# A turning spin and the polarisation in your coiled fibre

Dear colleague,

A spin that follows a slowly turning field around a closed loop returns with a geometric phase $\gamma_m=-m\Omega$, where $m$ is its projection on the field and $\Omega$ is the solid angle enclosed by the field direction. For light in an ideal helical fibre the same formula turns the plane of polarisation by $2\pi(1-p/L)$ per winding, where $p$ is the pitch and $L$ the length of fibre in one winding. I derive both statements for you in a chain of problems.

My conventions are these. The spin operators $\mathbf S=(S_x,S_y,S_z)$ are measured in units of $\hbar$, so that $[S_x,S_y]=iS_z$ and cyclically. The spin quantum number is $j$, and $S_z|m\rangle=m|m\rangle$ with $m=-j,\dots,j$. The field points along the unit vector

$$\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),$$

and the Hamiltonian is

$$H=\hbar\omega_0\,\mathbf n\cdot\mathbf S. \tag{1}$$

The constant $\omega_0\neq0$ contains the strength of the field and the sign of the magnetic moment. For either sign I count $m$ along $\mathbf n$, so the levels are $E_m=m\hbar\omega_0$ and neighbouring levels are $\hbar|\omega_0|$ apart. Rotation angles are positive by the right-hand rule, and "acquiring the phase $\gamma$" means being multiplied by $e^{i\gamma}$.

## Problem 1. The phase left after a slow cycle

The direction $\mathbf n(t)$ runs smoothly around a closed loop $C$ in a time $T$, coming to rest at any corner of the loop. Let $|m;\mathbf n\rangle$ be normalised eigenstates of (1), chosen smooth and single-valued along $C$. Find the phase acquired for $T\to\infty$ by a spin that starts in one of them, and show that the phase factor does not depend on the choice.

**Solution.** The adiabatic theorem applies to a Hamiltonian that depends smoothly on $t/T$ and to a nondegenerate level separated from the others by a gap. It states that for $T\to\infty$ a system starting in that level stays in it. The levels of (1) meet these conditions, so in this limit I write

$$|\psi(t)\rangle=e^{i\gamma_m(t)}\,e^{-im\omega_0t}\,|m;\mathbf n(t)\rangle,\qquad\gamma_m(0)=0.$$

Insert this into $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$ and multiply from the left by $\langle m;\mathbf n|$. The energy terms cancel and leave $\dot\gamma_m=i\langle m;\mathbf n|\partial_t|m;\mathbf n\rangle$. After one cycle the spin therefore carries the dynamical phase $-m\omega_0T$ and, in addition, the Berry phase

$$\gamma_m=\oint_C A_m,\qquad A_m=i\langle m;\mathbf n|\,d\,|m;\mathbf n\rangle. \tag{2}$$

The differential form $A_m$ is called the connection. It is real, because differentiating $\langle m;\mathbf n|m;\mathbf n\rangle=1$ shows that $\langle m;\mathbf n|d|m;\mathbf n\rangle$ is imaginary. Time has dropped out of (2), so $\gamma_m$ depends on the oriented loop and not on the schedule by which you traverse it.

Now multiply the eigenstates by $e^{if(\mathbf n)}$ with real $f$. The connection becomes $A_m-df$. If the new states are also single-valued, $f$ changes around $C$ by a multiple of $2\pi$, and $e^{i\gamma_m}$ is unchanged.

## Problem 2. Eigenstates for every direction

Construct states $|m;\mathbf n\rangle$ that are smooth and single-valued on the sphere of directions with the south pole removed.

**Solution.** Consider $Q(\theta)=e^{-i\theta S_y}S_ze^{i\theta S_y}$. The commutation relations give $Q''=-Q$, with $Q(0)=S_z$ and $Q'(0)=S_x$. Solving this equation, and its counterparts for rotations about $z$, gives

$$\begin{aligned}e^{-i\theta S_y}S_ze^{i\theta S_y}&=S_z\cos\theta+S_x\sin\theta,\\ e^{-i\varphi S_z}S_xe^{i\varphi S_z}&=S_x\cos\varphi+S_y\sin\varphi,\\ e^{-i\varphi S_z}S_ye^{i\varphi S_z}&=S_y\cos\varphi-S_x\sin\varphi.\end{aligned} \tag{3}$$

I define

$$U=e^{-i\varphi S_z}e^{-i\theta S_y}e^{i\varphi S_z},\qquad|m;\mathbf n\rangle=U|m\rangle. \tag{4}$$

The first two lines of (3) give $US_zU^\dagger=\mathbf n\cdot\mathbf S$, so $U|m\rangle$ has projection $m$ along $\mathbf n$.

The matrix element $\langle m'|U|m\rangle$ depends on $\varphi$ through $e^{-i(m'-m)\varphi}$. Since $m'-m$ is an integer for integer and half-integer spin alike, the states are single-valued. By the third line of (3),

$$U=\exp[-i\theta(S_y\cos\varphi-S_x\sin\varphi)].$$

This is a smooth function of $\theta\cos\varphi$ and $\theta\sin\varphi$, which are regular coordinates around the north pole. At the south pole $U|m\rangle$ is proportional to $e^{2im\varphi}|-m\rangle$, which for $m\neq0$ depends on the direction of approach. I therefore choose the axes so that $C$ avoids the south pole.

## Problem 3. The connection

Calculate $iU^\dagger dU$. Read off $A_m$, and find which pairs of states have no matrix element of $iU^\dagger dU$ between them.

**Solution.** Differentiating (4) with respect to $\theta$ brings down $-iS_y$ in the middle of the product, and (3) gives

$$iU^\dagger\partial_\theta U=e^{-i\varphi S_z}S_ye^{i\varphi S_z}=S_y\cos\varphi-S_x\sin\varphi. \tag{5}$$

The angle $\varphi$ stands in both outer factors, so $iU^\dagger\partial_\varphi U=U^\dagger S_zU-S_z$. Use the first line of (3) with $\theta$ replaced by $-\theta$, and then the second line:

$$iU^\dagger\partial_\varphi U=-(1-\cos\theta)S_z-\sin\theta\,(S_x\cos\varphi+S_y\sin\varphi). \tag{6}$$

The operators $S_x$ and $S_y$ change $m$ by one unit and have no diagonal elements. The diagonal element of (5) thus vanishes, and that of (6) comes from the term in $S_z$:

$$A_m=\langle m|\,iU^\dagger dU\,|m\rangle=-m(1-\cos\theta)\,d\varphi. \tag{7}$$

Both (5) and (6) are linear in the spin operators, so

$$\langle m';\mathbf n|\,d\,|m;\mathbf n\rangle=0\qquad\text{for }|m'-m|\geq2. \tag{8}$$

## Problem 4. The solid-angle formula

Express $\gamma_m$ through the area that $C$ encloses on the unit sphere. Evaluate it for a cone and for the boundary of an octant.

**Solution.** Let $C$ be a loop that does not cross itself, and let $\Sigma$ be the region bounded by it that does not contain the south pole. The form $(1-\cos\theta)\,d\varphi$ is smooth on $\Sigma$, and its exterior derivative is the area element $\sin\theta\,d\theta\wedge d\varphi$. Stokes' theorem gives

$$\oint_C(1-\cos\theta)\,d\varphi=\int_\Sigma\sin\theta\,d\theta\wedge d\varphi\equiv\Omega(C). \tag{9}$$

The solid angle $\Omega$ is positive when $C$ runs anticlockwise around $\Sigma$ as you look at the sphere from outside, and negative for the opposite sense. For a loop that crosses itself or is repeated, I take the line integral in (9) as the definition of $\Omega$. Equations (2), (7) and (9) then give

$$\boxed{\gamma_m=-m\,\Omega(C)}\pmod{2\pi}. \tag{10}$$

The premises are the Hamiltonian (1) with $\omega_0\neq0$, a closed loop and the adiabatic limit. The result contains neither $\omega_0$ nor $j$, and it changes sign when you reverse the loop.

If you use the other region bounded by $C$, its signed area differs from $\Omega$ by $4\pi$. The phase then changes by $4\pi m$ in magnitude, which is a multiple of $2\pi$ because $2m$ is an integer. Both regions give the same phase factor.

On a cone of half-angle $\theta$ about $z$, traversed once with increasing $\varphi$, the integrand is constant:

$$\Omega=2\pi(1-\cos\theta),\qquad\gamma_m=-2\pi m(1-\cos\theta). \tag{11}$$

For a field that turns in the equatorial plane, $\Omega=2\pi$, so the phase factor is $-1$ for half-integer $m$ and $+1$ for integer $m$.

For the octant, take $\mathbf n$ along great circles from $\hat{\mathbf z}$ to $\hat{\mathbf x}$, then to $\hat{\mathbf y}$ and back to $\hat{\mathbf z}$. The two meridians have $d\varphi=0$, and the arc of the equator contributes $\pi/2$. Hence $\Omega=\pi/2$ and $\gamma_m=-m\pi/2$.

## Problem 5. How slow is slow?

Let the field move on the cone with $\varphi=\omega t$ and $0<\omega<\omega_0$. Solve the Schrödinger equation without the adiabatic theorem, recover (11), and find the first correction in $\varepsilon=\omega/\omega_0$.

**Solution.** Write $\mathbf n_0$ for the initial direction. By (3), $H(t)=e^{-i\omega tS_z}H(0)\,e^{i\omega tS_z}$. The substitution $|\psi\rangle=e^{-i\omega tS_z}|\xi\rangle$ therefore removes the time dependence:

$$i\,\partial_t|\xi\rangle=(\omega_0\,\mathbf n_0-\omega\,\hat{\mathbf z})\cdot\mathbf S\,|\xi\rangle.$$

The vector in brackets has the component $\omega_0-\omega\cos\theta$ along $\mathbf n_0$ and the component $\omega\sin\theta$ in the direction of increasing $\theta$. Its length $\Lambda$ and its tilt $\beta$ away from $\mathbf n_0$ are given by

$$\Lambda=\omega_0\sqrt{1-2\varepsilon\cos\theta+\varepsilon^2},\qquad\tan\beta=\frac{\varepsilon\sin\theta}{1-\varepsilon\cos\theta}.$$

The tilted state $e^{-i\beta S_y}|m;\mathbf n_0\rangle$ is stationary in the rotating frame and gains the factor $e^{-im\Lambda t}$. After one period $T=2\pi/\omega$, the return to the laboratory frame supplies $e^{-2\pi iS_z}$. This operator equals the number $e^{-2\pi im}$, since the eigenvalues of $S_z$ differ by integers. The tilted state thus comes back to itself with the total phase $\Phi_m=-m\Lambda T-2\pi m$.

Removing the dynamical phase of Problem 1 leaves

$$\Phi_m+m\omega_0T=-2\pi m\left[1+\frac{\sqrt{1-2\varepsilon\cos\theta+\varepsilon^2}-1}{\varepsilon}\right]. \tag{12}$$

The square root expands as $1-\varepsilon\cos\theta+\tfrac12\varepsilon^2\sin^2\theta+O(\varepsilon^3)$, so

$$\Phi_m+m\omega_0T=-2\pi m(1-\cos\theta)-\pi m\,\varepsilon\sin^2\theta+O(\varepsilon^2). \tag{13}$$

The first term is (11), with the same sign.

Suppose that you prepare the untilted state $|m;\mathbf n_0\rangle$. It differs from the tilted one by at most $j\beta$ in norm, because the eigenvalues of $S_y$ lie between $-j$ and $j$. Unitary evolution preserves this distance, so after one period your state lies within $2j\beta$ of $e^{i\Phi_m}|m;\mathbf n_0\rangle$. Since $\beta=\varepsilon\sin\theta+O(\varepsilon^2)$, the condition $j\varepsilon\ll1$ makes both this distance and the correction in (13) small.

For $m=1/2$, $\theta=\pi/3$ and $\varepsilon=$ 0.01, the solid-angle formula gives −1.5708 rad. The two terms of (13) give −1.5826 rad, and the unexpanded expression (12) gives −1.5826 rad.

## Problem 6. The loop traced by a helix

Your fibre is wound as a right-handed helix of radius $a$ and pitch $p>0$, the pitch being the advance along the coil axis per winding. Find the solid angle traced by its tangent in one winding.

**Solution.** Unrolling the cylinder turns one winding into the hypotenuse of a right triangle with sides $2\pi a$ and $p$. Its length is

$$L=\sqrt{(2\pi a)^2+p^2}.$$

With the arc length $s$ and $q=2\pi/L$, the centre line of the fibre is

$$\mathbf r(s)=(a\cos qs,\ a\sin qs,\ ps/L).$$

From here on, a prime means $d/ds$ and $\mathbf n$ denotes the unit tangent $\mathbf r'$, which is the direction of propagation:

$$\mathbf n=(-\sin\theta\sin qs,\ \sin\theta\cos qs,\ \cos\theta),\qquad\cos\theta=\frac pL,\quad\sin\theta=\frac{2\pi a}{L}. \tag{14}$$

The polar angle is constant, and the azimuth $\varphi=qs+\pi/2$ increases by $2\pi$ per winding. The tangent thus closes a cone although the fibre itself does not close, and (11) gives

$$\Omega=2\pi\left(1-\frac pL\right). \tag{15}$$

A left-handed helix is the mirror image under $y\to-y$. Its azimuth decreases, so its solid angle is the negative of (15). Straight leads that join the helix tangentially keep $\mathbf n$ fixed and add nothing to (9), and $M$ whole windings give $M\Omega$.

## Problem 7. The phase of each helicity

Represent your silica fibre by the following ideal model, to which the results below belong.

1. Light travels forwards in a single spatial mode, without loss or reflection. Its field on the centre line is proportional to $\mathrm{Re}[\mathbf E(s)\,e^{i(ks-\nu t)}]$, with propagation constant $k$, angular frequency $\nu$ and a complex unit vector $\mathbf E$.
2. The polarisation is transverse: $\mathbf n\cdot\mathbf E=0$.
3. The wound fibre has neither linear nor circular birefringence, in the sense that $\mathbf E'$ has no component in the transverse plane.

Find the phase that each circular polarisation acquires when the tangent traces a closed loop.

**Solution.** By the third premise $\mathbf E'$ is parallel to $\mathbf n$. Differentiating the second gives $\mathbf n\cdot\mathbf E'=-\mathbf n'\cdot\mathbf E$, and therefore

$$\mathbf E'=-(\mathbf n'\cdot\mathbf E)\,\mathbf n. \tag{16}$$

Complex three-component vectors carry spin 1. The spin matrices are $(S_\lambda)_{\mu\rho}=-i\epsilon_{\lambda\mu\rho}$, with $\epsilon_{\lambda\mu\rho}$ the Levi-Civita symbol, so that $(\mathbf n\cdot\mathbf S)\mathbf E=i\,\mathbf n\times\mathbf E$. In this representation $U$ is a real rotation matrix that takes $\hat{\mathbf z}$ to $\mathbf n$. Put $\mathbf u=U\hat{\mathbf x}$ and $\mathbf v=U\hat{\mathbf y}$, so that $(\mathbf u,\mathbf v,\mathbf n)$ is a right-handed frame. The circular polarisations

$$\mathbf e_\sigma=\frac{\mathbf u+i\sigma\mathbf v}{\sqrt2},\qquad\sigma=\pm1,$$

satisfy $i\,\mathbf n\times\mathbf e_\sigma=\sigma\mathbf e_\sigma$. Up to constant phases they are the states (4) with $m=\sigma$, and the projection $\sigma$ on the direction of propagation is the photon's helicity. The state with $m=0$ is $\mathbf n$ itself, which the second premise excludes.

Both helicities have the same $k$, so no gap separates them and the adiabatic theorem of Problem 1 does not apply. I use (16) instead. Expand $\mathbf E=c_+\mathbf e_++c_-\mathbf e_-$ and take the scalar product of (16) with $\mathbf e_\sigma^*$. The right side vanishes, leaving

$$c_\sigma'=-(\mathbf e_\sigma^*\cdot\mathbf e_\sigma')\,c_\sigma-(\mathbf e_\sigma^*\cdot\mathbf e_{-\sigma}')\,c_{-\sigma}.$$

The two helicities differ by two units of $m$, so the last term is zero by (8). Each $|c_\sigma|$ is therefore conserved. The remaining term contains the connection (7):

$$c_\sigma'=-i\sigma(1-\cos\theta)\,\varphi'\,c_\sigma.$$

Integrating around the loop gives

$$c_\sigma^{\rm out}=e^{-i\sigma\Omega}\,c_\sigma^{\rm in}. \tag{17}$$

This is the solid-angle formula (10) with $m=\sigma$, the tangent of the fibre taking the place of the field direction. The propagation phase $ks$ is common to both helicities and cancels from their relative phase.

## Problem 8. From two phases to one rotation

You launch linearly polarised light into the helix. Find its polarisation after one winding from (17). Then check the angle by solving (16) in a frame attached to the helix.

**Solution.** Light polarised at the angle $\alpha$, counted from $\mathbf u$ towards $\mathbf v$, has

$$\mathbf E=\mathbf u\cos\alpha+\mathbf v\sin\alpha=\frac{e^{-i\alpha}\mathbf e_++e^{i\alpha}\mathbf e_-}{\sqrt2}.$$

After one winding $\mathbf u$ and $\mathbf v$ are back at their initial values, because $U$ is single-valued. The factors (17) replace $e^{\mp i\alpha}$ by $e^{\mp i(\alpha+\Omega)}$. The light is still linearly polarised, and its plane has turned by

$$\boxed{\Delta\alpha=\Omega=2\pi\left(1-\frac pL\right)}. \tag{18}$$

The rotation is half of the phase difference $\gamma_{-1}-\gamma_{+1}=2\Omega$. It is positive about $\mathbf n$, which means anticlockwise when you look into the emerging beam. A left-handed helix turns the plane by the same amount in the opposite sense.

For the check, introduce the principal normal and the binormal of the helix,

$$\mathbf N=(-\cos qs,\ -\sin qs,\ 0),\qquad\mathbf B=\mathbf n\times\mathbf N=(\cos\theta\sin qs,\ -\cos\theta\cos qs,\ \sin\theta).$$

Differentiation gives

$$\mathbf n'=\kappa\mathbf N,\qquad\mathbf N'=-\kappa\mathbf n+\tau\mathbf B,\qquad\mathbf B'=-\tau\mathbf N,$$

with curvature $\kappa=q\sin\theta$ and torsion $\tau=q\cos\theta=2\pi p/L^2$. For $\mathbf E=E_N\mathbf N+E_B\mathbf B$, the transverse part of $\mathbf E'$ is

$$(E_N'-\tau E_B)\,\mathbf N+(E_B'+\tau E_N)\,\mathbf B. \tag{19}$$

By (16) it vanishes. The solution that starts along $\mathbf N$ is $E_N=\cos\tau s$, $E_B=-\sin\tau s$, so the polarisation turns through $-\tau s$ relative to this frame. The frame returns to its initial orientation after one winding, and the net angle is $-\tau L=-2\pi p/L$. This differs from (18) by $2\pi$ and describes the same vector.

## Problem 9. Relaxing the third premise

Give the model a uniform linear birefringence within the helix: the polarisations along $\mathbf N$ and $\mathbf B$ have propagation constants $k+b/2$ and $k-b/2$. For light launched along $\mathbf N$, find the fraction $P_\perp$ of the power that passes an ideal analyser along $\mathbf B$ after one winding.

**Solution.** The transverse part (19) now equals $\tfrac{ib}{2}(E_N\mathbf N-E_B\mathbf B)$. In matrix form,

$$\begin{pmatrix}E_N\\E_B\end{pmatrix}'=G\begin{pmatrix}E_N\\E_B\end{pmatrix},\qquad G=\begin{pmatrix}ib/2&\tau\\-\tau&-ib/2\end{pmatrix}.$$

The square of $G$ is $-W^2$ times the unit matrix, with $W=\sqrt{\tau^2+b^2/4}$. The exponential series therefore sums to $e^{Gs}=\cos Ws+(G/W)\sin Ws$. For the initial values $E_N=1$ and $E_B=0$,

$$E_N=\cos Ws+\frac{ib}{2W}\sin Ws,\qquad E_B=-\frac\tau W\sin Ws,$$

and the crossed analyser passes

$$P_\perp=\frac{\tau^2}{W^2}\sin^2WL. \tag{20}$$

For $b=0$ this is $\sin^2\tau L=\sin^2\Omega$, as (18) requires. For $b\neq0$ the prefactor caps the transmission at $1/(1+b^2/4\tau^2)$, and the argument of the sine grows by $b^2L/(8\tau)$ to lowest order in $b$. Since $\tau L<2\pi$, both changes are small for one winding when $|b|\ll\tau$.

## Problem 10. Your coil

Take one right-handed winding of radius $a=$ 5 cm, with straight tangential leads free of birefringence. Launch light polarised along $\mathbf N$, that is, pointing at the coil axis where the winding begins.

(a) Tabulate the rotation and the crossed transmission for the pitches 10, 20, 40 and 80 cm. Give the transmission also for an assumed birefringence $b=$ 1 rad/m, a parameter of the model.

(b) Find the largest pitch at which the ideal fibre turns the polarisation through a right angle, and the effect of a pitch error of 1 mm at fixed radius.

(c) Find an analyser setting that distinguishes a right-handed from a left-handed coil.

**Solution.** (a) The two leads are parallel, and $\mathbf N$ and $\mathbf B$ are the same at both ends, so you can refer polariser and analyser to the same axes. Equations (18) and (20) give:

| $p$ (cm) | $L$ (cm) | $p/L$ | $\Delta\alpha$ (degrees) | $P_\perp$, ideal | $P_\perp$, assumed $b$ |
|---|---|---|---|---|---|
| 10 | 33.0 | 0.303 | 250.8 | 0.892 | 0.881 |
| 20 | 37.2 | 0.537 | 166.7 | 0.053 | 0.055 |
| 40 | 50.9 | 0.786 | 76.9 | 0.948 | 0.943 |
| 80 | 85.9 | 0.931 | 24.9 | 0.177 | 0.165 |

The rotation tends to zero for $p\to\infty$, where the fibre becomes straight. It tends to $2\pi$ for $p\to0$, where the flat ring returns the polarisation unchanged. Neither $k$ nor $\nu$ occurs in (18), so in the ideal model you get the same angle at every wavelength for which the three premises hold.

The crossed transmission $P_\perp$ after one winding of radius 5 cm is plotted against the pitch for the ideal fibre, for the assumed $b=$ 1 rad/m and for a birefringence five times as large. The ideal curve reaches one at $p/L=1/4$ and $3/4$ and vanishes between them at $p/L=1/2$, where the plane has turned by $\pi$. The assumed birefringence hardly changes this curve, while the larger one lowers both maxima, the first more strongly because the torsion $\tau$ is smaller there.

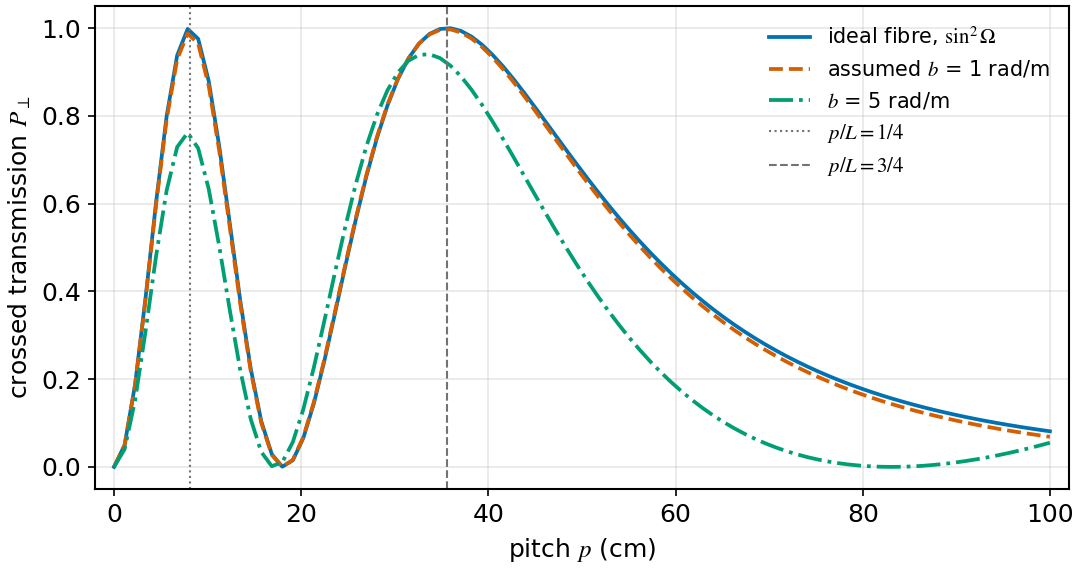

(b) A plane of polarisation is defined modulo $\pi$. The output is therefore perpendicular to the input for $\Omega=\pi/2$ or $3\pi/2$, that is, for $p/L=3/4$ or $1/4$. The ratio $p/L$ increases with $p$, so the larger pitch belongs to $3/4$. Then (14) gives $\sin\theta=\sqrt7/4$ and

$$p=2\pi a\cot\theta=\frac{6\pi a}{\sqrt7}.$$

You need a pitch of 35.6 cm and 47.5 cm of fibre in the winding. The ideal fibre then sends all the power through the crossed analyser, and the model with the assumed $b$ sends the fraction 0.9974. Differentiating (18) at fixed $a$ gives

$$\frac{d\,\Delta\alpha}{dp}=-\frac{2\pi(2\pi a)^2}{L^3}.$$

To first order, a pitch that is 1 mm too large lowers the rotation by 0.332 degrees.

(c) The crossed transmission $\sin^2\Omega$ is even in $\Omega$ and is the same for both hands. Set the analyser instead at an angle $\chi$ from the input polarisation, counted positive about $\mathbf n$. Projecting the output of the ideal fibre on this direction gives the transmission $\cos^2(\chi-\Omega)$, which for $\chi=\pi/4$ is

$$P_{\pi/4}=\tfrac12(1+\sin2\Omega).$$

This separates the two hands whenever $\sin2\Omega\neq0$. At the pitch of 80 cm you obtain 0.882 for the right-handed coil and 0.118 for its mirror image. In that right-handed coil the helicities $+1$ and $-1$ acquire the geometric phases −0.435 rad and 0.435 rad, and the plane of polarisation turns by $2\pi(1-p/L)$, or 24.9 degrees, anticlockwise as you look into the beam.